\section*{How long does a plate linger at its pull-in point?}

A plate of mass $m$ hangs on a linear spring of stiffness $k$ above a fixed electrode. The displacement $x$ is counted towards the electrode, and the gap at $x=0$ is $g$. The plates have area $A$, the field between them is uniform, and an ideal source fixes the voltage $V$. There is no damping until Problem 6. Write $\omega_0=\sqrt{k/m}$, and let collapse mean that $x$ reaches $g$. The equation of motion is
\begin{equation}
m\ddot x=-kx+\frac{\varepsilon_0AV^2}{2(g-x)^2}.
\label{eq:motion}
\end{equation}
The plate starts at rest at the critical point of static pull-in, and the voltage steps slightly above the pull-in voltage. The problems below find the delay before collapse. Cover each solution until you have written down a prediction.

\subsection*{Problem 1: the critical point}
Find the largest voltage $V_{\mathrm{PI}}$ that permits an equilibrium in $0\le x<g$, and the position of that equilibrium. What is the net stiffness there?

\paragraph{Solution.} Setting the force in \eqref{eq:motion} to zero gives
\begin{equation}
V^2=\frac{2kx(g-x)^2}{\varepsilon_0A},\qquad
\frac{d(V^2)}{dx}=\frac{2k(g-x)(g-3x)}{\varepsilon_0A}.
\end{equation}
The derivative changes from positive to negative at $x=g/3$, so that
\begin{equation}
V_{\mathrm{PI}}^2=\frac{8kg^3}{27\,\varepsilon_0A}.
\label{eq:vpi}
\end{equation}
The slope of the net force at an equilibrium is
\begin{equation}
-k+\frac{\varepsilon_0AV^2}{(g-x)^3}=-k+\frac{2kx}{g-x},
\end{equation}
which vanishes at $x=g/3$. The net stiffness there is zero.

\paragraph{Predict the next step.} The voltage now rises to $V_{\mathrm{PI}}(1+\delta)$ with $\delta>0$. With no linear restoring force left, which terms will set the first part of the motion?

\subsection*{Problem 2: one variable, one parameter}
Let $w$ be the fraction of the remaining travel that has been covered, and let $q$ be the fractional excess of the squared voltage:
\begin{equation}
x=\frac g3+\frac{2g}{3}w,\qquad q=(1+\delta)^2-1=2\delta+\delta^2 .
\label{eq:defs}
\end{equation}
Write the equation of motion in $w$ and $\tau=\omega_0t$, and expand it for small $w$.

\paragraph{Solution.} Here $g-x=\tfrac{2g}{3}(1-w)$ and $V^2=(1+q)V_{\mathrm{PI}}^2$. Insert these and \eqref{eq:vpi} into \eqref{eq:motion}, then divide by $2kg/3$:
\begin{equation}
\frac{d^2w}{d\tau^2}=f(w)=-\frac12-w+\frac{1+q}{2(1-w)^2}.
\label{eq:w}
\end{equation}
The start is $w=0$ at rest, and collapse is $w=1$. Since $(1-w)^{-2}=1+2w+3w^2+\dots$,
\begin{equation}
f(w)=\frac q2+qw+\frac32w^2+\dots
\end{equation}
The first part of the motion is set by a constant push $q/2$ and a quadratic pull $3w^2/2$.

\paragraph{Predict the next step.} The two terms are comparable when $w$ is of order $\sqrt q$. An acceleration of order $q$ covers that distance in a time $\tau$ with $q\tau^2\sim\sqrt q$. Which power of $q$ does this give for the delay? Keep your answer for Problem 4.

\subsection*{Problem 3: the delay as an integral}
Find the speed as a function of $w$, and from it the full delay $T=\omega_0t_c$, where $t_c$ is the time of collapse.

\paragraph{Solution.} Multiply \eqref{eq:w} by $dw/d\tau$ and integrate from the start at rest:
\begin{equation}
\frac12\left(\frac{dw}{d\tau}\right)^2
=-\frac w2-\frac{w^2}{2}+\frac{1+q}{2}\,\frac{w}{1-w}
=\frac{w\,(q+w^2)}{2(1-w)} .
\label{eq:energy}
\end{equation}
The last form follows from $-w(1+w)(1-w)+(1+q)w=w(q+w^2)$. It is positive for $0<w<1$, so the plate never turns back. Separating variables gives
\begin{equation}
T(q)=\int_0^1\sqrt{\frac{1-w}{w\,(q+w^2)}}\;dw .
\label{eq:T}
\end{equation}
No expansion in $w$ or $q$ has been used here.

\paragraph{Predict the next step.} At $q=0$ the integrand behaves as $w^{-3/2}$ near $w=0$, and the integral diverges. Which substitution would pull the divergence out as a factor?

\subsection*{Problem 4: the quarter-power law}
Show that $q^{1/4}T$ tends to a constant as $q\to0$, and evaluate it.

\paragraph{Solution.} Use the scale found in Problem 2 and set $w=\sqrt q\,z$:
\begin{equation}
q^{1/4}\,T=\int_0^{1/\sqrt q}\sqrt{\frac{1-\sqrt q\,z}{z(1+z^2)}}\;dz .
\end{equation}
The integrand stays below $1/\sqrt{z(1+z^2)}$, which is integrable on $(0,\infty)$, and tends to it at each $z$. By dominated convergence the limit is
\begin{equation}
J=\int_0^\infty\frac{dz}{\sqrt{z(1+z^2)}} .
\end{equation}
With $s=z^2$ this becomes a beta function:
\begin{equation}
J=\frac12\int_0^\infty\frac{s^{-3/4}}{(1+s)^{1/2}}\,ds
=\frac12\,B\!\left(\tfrac14,\tfrac14\right)
=\frac{\Gamma(1/4)^2}{2\sqrt\pi}.
\end{equation}
Its value is 3.7081. Because $q/(2\delta)\to1$ as $\delta\to0$, the delay obeys
\begin{equation}
t_c\simeq\frac{2^{-1/4}}{\omega_0\,\delta^{1/4}}\;
\frac{\Gamma(1/4)^2}{2\sqrt\pi}
\qquad(\delta\to0^+).
\label{eq:law}
\end{equation}
The coefficient of $1/(\omega_0\delta^{1/4})$ is 3.118. The estimate in Problem 2 gave the power $q^{-1/4}$, and the integral has supplied the coefficient. In this law, halving the delay takes an excess 16 times larger.

\paragraph{Predict the next step.} The law replaced $\sqrt{1-w}$ by 1 and extended the integral beyond contact. Do these two changes make the estimate too long or too short?

\subsection*{Problem 5: the correction is a pure number}
Find the limit of $Jq^{-1/4}-T(q)$ as $q\to0$, and turn it into bounds on $T$.

\paragraph{Solution.} Undoing the scaling gives $Jq^{-1/4}=\int_0^\infty dw/\sqrt{w(q+w^2)}$. Subtract \eqref{eq:T}:
\begin{equation}
D(q)=Jq^{-1/4}-T(q)
=\int_0^1\frac{1-\sqrt{1-w}}{\sqrt{w(q+w^2)}}\,dw
+\int_1^\infty\frac{dw}{\sqrt{w(q+w^2)}} .
\end{equation}
Both integrands are positive, so the estimate is too long. Both grow as $q$ falls, so by monotone convergence $D$ rises to its value at $q=0$. There the second integral is $\int_1^\infty w^{-3/2}dw=2$. In the first, put $w=\sin^2\theta$:
\begin{equation}
\int_0^1\frac{1-\sqrt{1-w}}{w^{3/2}}\,dw
=\int_0^{\pi/2}\frac{2\cos\theta}{1+\cos\theta}\,d\theta
=2\left[\theta-\tan\frac\theta2\right]_0^{\pi/2}=\pi-2 .
\end{equation}
The sum is $\pi$. Hence, for every $q>0$,
\begin{equation}
Jq^{-1/4}-\pi<T(q)<Jq^{-1/4},
\label{eq:bounds}
\end{equation}
and the lower bound is approached as $q\to0$. Since $q^{-1/4}=(2\delta)^{-1/4}(1+\delta/2)^{-1/4}$ differs from $(2\delta)^{-1/4}$ by a term of order $\delta^{3/4}$,
\begin{equation}
\omega_0t_c=2^{-1/4}J\,\delta^{-1/4}-\pi+o(1).
\label{eq:two}
\end{equation}
Numerical integration of \eqref{eq:T} places $T$ between the bounds:

\begin{center}
\begin{tabular}{cccc}
$\delta$ & $Jq^{-1/4}-\pi$ & $T$ & $Jq^{-1/4}$\\
\hline
0.01 & 6.707 & 7.033 & 9.848\\
0.0001 & 28.04 & 28.14 & 31.18\\
0.000001 & 95.46 & 95.50 & 98.61
\end{tabular}
\end{center}

\paragraph{Predict the next step.} A small drag acts during the whole delay, and the delay grows as $q\to0$. Can a fixed quality factor $Q$ count as high for every excess?

\subsection*{Problem 6: how high must $Q$ be?}
Add a linear drag force $-(m\omega_0/Q)\dot x$ with constant $Q$. Bound the damped delay $T_Q$ in terms of the undamped $T$.

\paragraph{Solution.} Let $v=dw/d\tau$, and let $v_0(w)$ be the undamped speed from \eqref{eq:energy}. The damped motion obeys
\begin{equation}
\frac{d}{dw}\left(\frac{v^2}{2}\right)=f(w)-\frac vQ .
\end{equation}
Drag removes energy, so $v\le v_0$ and $T_Q\ge T$. From $(1-w)^{-2}\ge1+2w$ it follows that $f(w)\ge q(1+2w)/2>0$, so $v_0$ increases with $w$. The energy lost up to $w$ is therefore at most $wv_0(w)/Q$. Relative to $v_0^2/2$ this is
\begin{equation}
\frac{2w}{Qv_0}=\frac2Q\sqrt{\frac{w(1-w)}{q+w^2}}
\le\frac2Q\sqrt{\frac{1}{2\sqrt q}}
=\frac{\sqrt2}{Q\,q^{1/4}}\equiv\eta ,
\end{equation}
where $q+w^2\ge2\sqrt q\,w$ was used. If $\eta<1$, then $v\ge v_0\sqrt{1-\eta}$ throughout, and
\begin{equation}
T\le T_Q\le\frac{T}{\sqrt{1-\eta}} .
\label{eq:damped}
\end{equation}
The undamped delay is thus justified when $Qq^{1/4}\gg\sqrt2$. A fixed $Q$ fails this condition once $q$ is small enough.

\subsection*{Problem 7: a polysilicon threshold voltage detector}
A model polysilicon plate serves as a threshold detector: it rests at $x=g/3$ under the bias $V_{\mathrm{PI}}$, and a small voltage step added to the bias is reported by contact. The assumed parameters are a plate mass of 5 × 10⁻¹¹ kg, a natural frequency $\omega_0/2\pi$ of 50 kHz, a gap $g$ of 2 $\mu$m, an area of 10000 $\mu$m$^2$ and a quality factor of 10000.

(a) How long after a step of 1 mV does the contact close? (b) Which steps are reported within a window of 200 $\mu$s?

\paragraph{Predict first.} If the window is doubled, by what factor does the step that guarantees closure shrink?

\paragraph{Solution (a).} The stiffness $k=m\omega_0^2$ is 4.93 N/m, and \eqref{eq:vpi} gives a pull-in voltage of 11.5 V. The results for the step are:

\begin{center}
\begin{tabular}{lc}
Quantity & Value\\
\hline
fractional excess $\delta$ & 8.70 × 10⁻⁵\\
leading law \eqref{eq:law} & 103 $\mu$s\\
two-term law \eqref{eq:two} & 92.8 $\mu$s\\
integral \eqref{eq:T} & 93.1 $\mu$s\\
damped upper bound \eqref{eq:damped} & 93.1 $\mu$s
\end{tabular}
\end{center}

The correction $-\pi/\omega_0$ brings the leading law close to the integral. Drag lengthens the delay by at most 0.062 percent.

The leading law overestimates the delay by a growing factor as the step increases, whereas the two-term law stays close to the integral for small steps and falls visibly below it only for large ones. The curves give the undamped time to contact against the voltage step, with $\omega_0/2\pi$ held at 50 kHz and $V_{\mathrm{PI}}$ at 11.5 V; the vertical line marks the step of part (a).

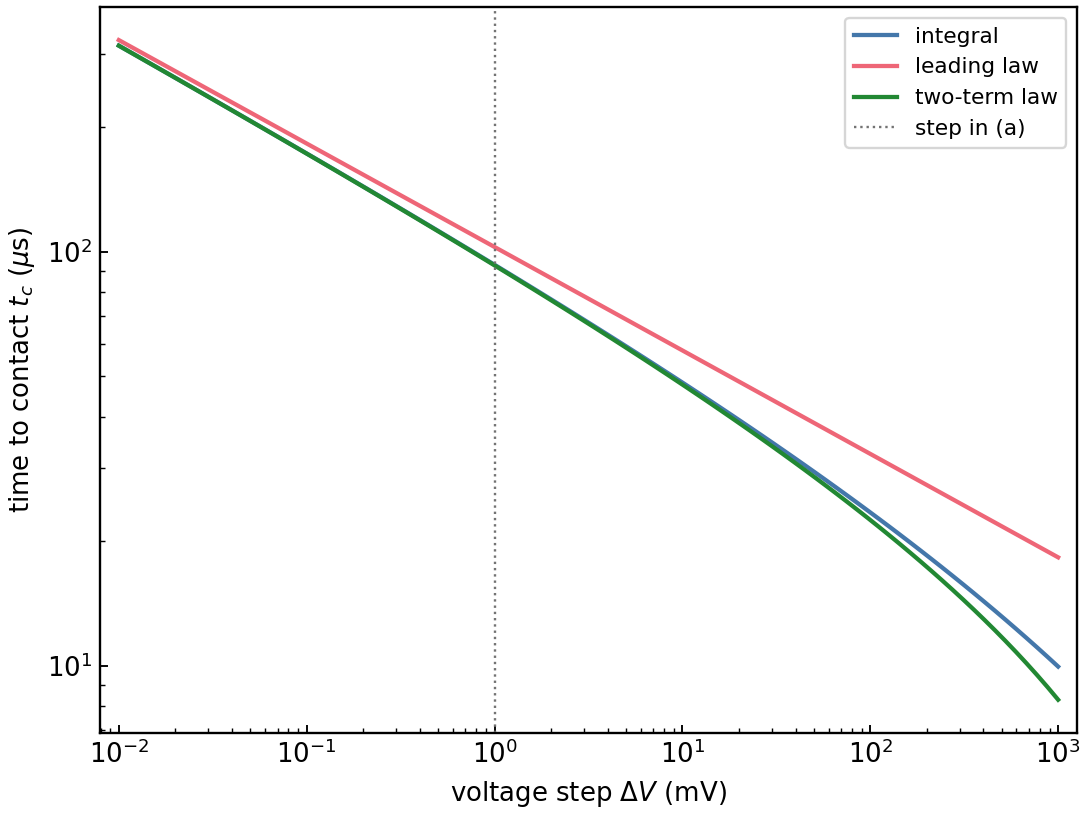

\paragraph{Solution (b).} Let $t_w$ be the window. By \eqref{eq:bounds}, closure within it requires $Jq^{-1/4}-\pi<\omega_0t_w$, and without drag it is guaranteed when $Jq^{-1/4}\le\omega_0t_w$. The two limits are
\begin{equation}
q_-=\left(\frac{J}{\omega_0t_w+\pi}\right)^4,\qquad
q_+=\left(\frac{J}{\omega_0t_w}\right)^4,\qquad
\Delta V_\pm=V_{\mathrm{PI}}\left(\sqrt{1+q_\pm}-1\right).
\end{equation}
They correspond to steps of 57.4 $\mu$V and 69.7 $\mu$V. Steps up to the first value are missed, with or without drag, because drag lengthens the delay. At the second value, \eqref{eq:damped} limits the damped delay to 190 $\mu$s, which lies within the window. Both $T$ and $\eta$ fall as $q$ grows, so every larger step is reported as well. The detection threshold of the model lies between the two values.

Doubling the window divides $q_+$ by 16. Since $\Delta V_+\simeq V_{\mathrm{PI}}\,q_+/2$ for small $q_+$, the guaranteed step shrinks by the same factor to leading order.